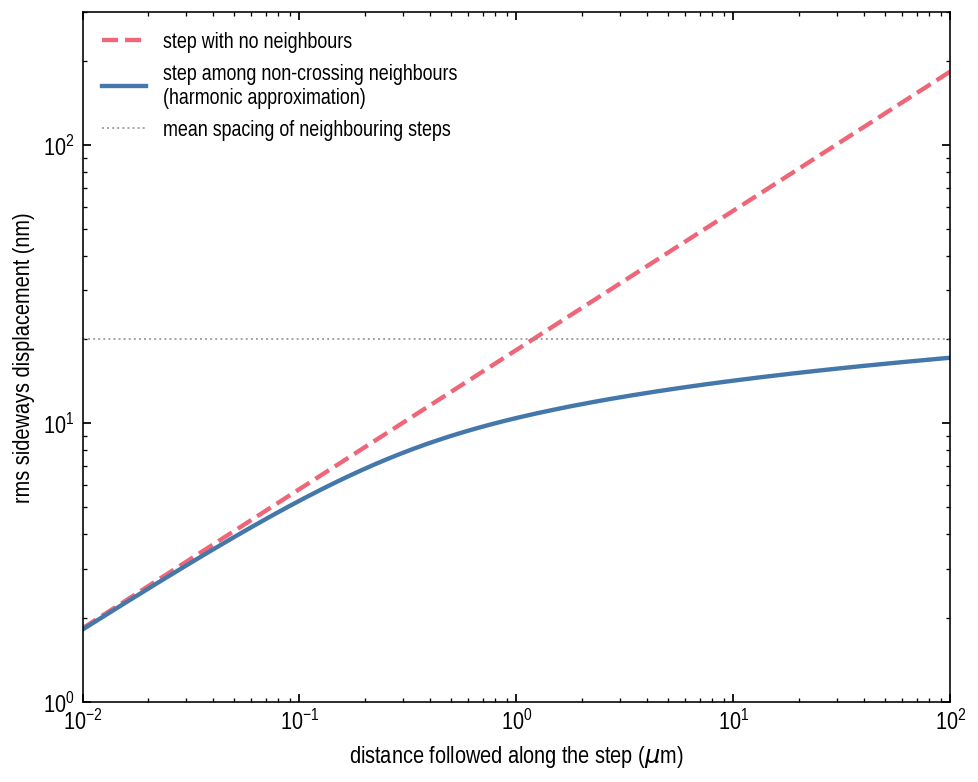

**Examiner:** These curves are calculated for equilibrium steps on a surface resembling vicinal Si(111) near 1173 K, with rough inputs. Take one step and walk along it from the left edge of the plot. What does it do first?

**Student:** It wanders as if alone, since the blue curve lies on the dashed one. The dashed line climbs one decade for every two decades of distance, so the mean-square displacement grows in proportion to distance, as in a random walk.

**Examiner:** How stiff is the step?

**Student:** For a lone step, $w^2 = kT\,d/B$, with $w$ the rms displacement, $d$ the distance followed and $B$ the stiffness. At 10 µm the dashed line reads about 58 nm, so $w^2/d \approx 0.34$ nm. With $kT = 0.101$ eV, $B \approx 0.3$ eV/nm.

**Examiner:** Keep walking, now on the blue curve, past 1 µm.

**Student:** The step has met its neighbours. They cage it, so its displacement settles at a fixed value below the dotted line.

**Examiner:** Then its mean square should stop growing. Square the blue heights at 1, 10 and 100 µm.

**Student:** About 110, 200 and 295 nm². Each decade adds 90 to 95, with no sign of stopping. So it's a logarithm, not a plateau.

**Examiner:** And the dotted line?

**Student:** Its square is about 105 nm² above the last value. At this rate the blue curve needs a little more than one further decade, so it crosses at roughly a millimetre, if the steps are much longer than that.

**Examiner:** Crosses, although steps may not?

**Student:** Yes. The dotted line is a mean spacing, not the position of a wall. The neighbours bend too, and over long distances they bend together with our step. It can move sideways by more than a spacing while the order of the steps is kept.

**Examiner:** What sets the gain per decade?

**Student:** In the harmonic approximation it tends to $a^2\ln 10/\pi^2$, where $a$ is the mean spacing. With $a$ from the dotted line, that gives 93 nm², which matches my squares. Neither stiffness nor temperature appears.

**Examiner:** So if I halve $B$ at the same temperature and spacing, nothing changes?

**Student:** The dashed line rises by $\sqrt2$. The blue curve depends on distance only through $d\,kT/B$, so it slides left by a factor of two, keeping its shape. Our step leaves its random walk sooner, but afterwards gains the same mean square per decade.

**Examiner:** And if the steps also repel elastically?

**Student:** Then the gain per decade shrinks, and stiffness and temperature re-enter through the strength of the repulsion relative to thermal wandering. The 93 nm² belongs to steps that interact only by not crossing.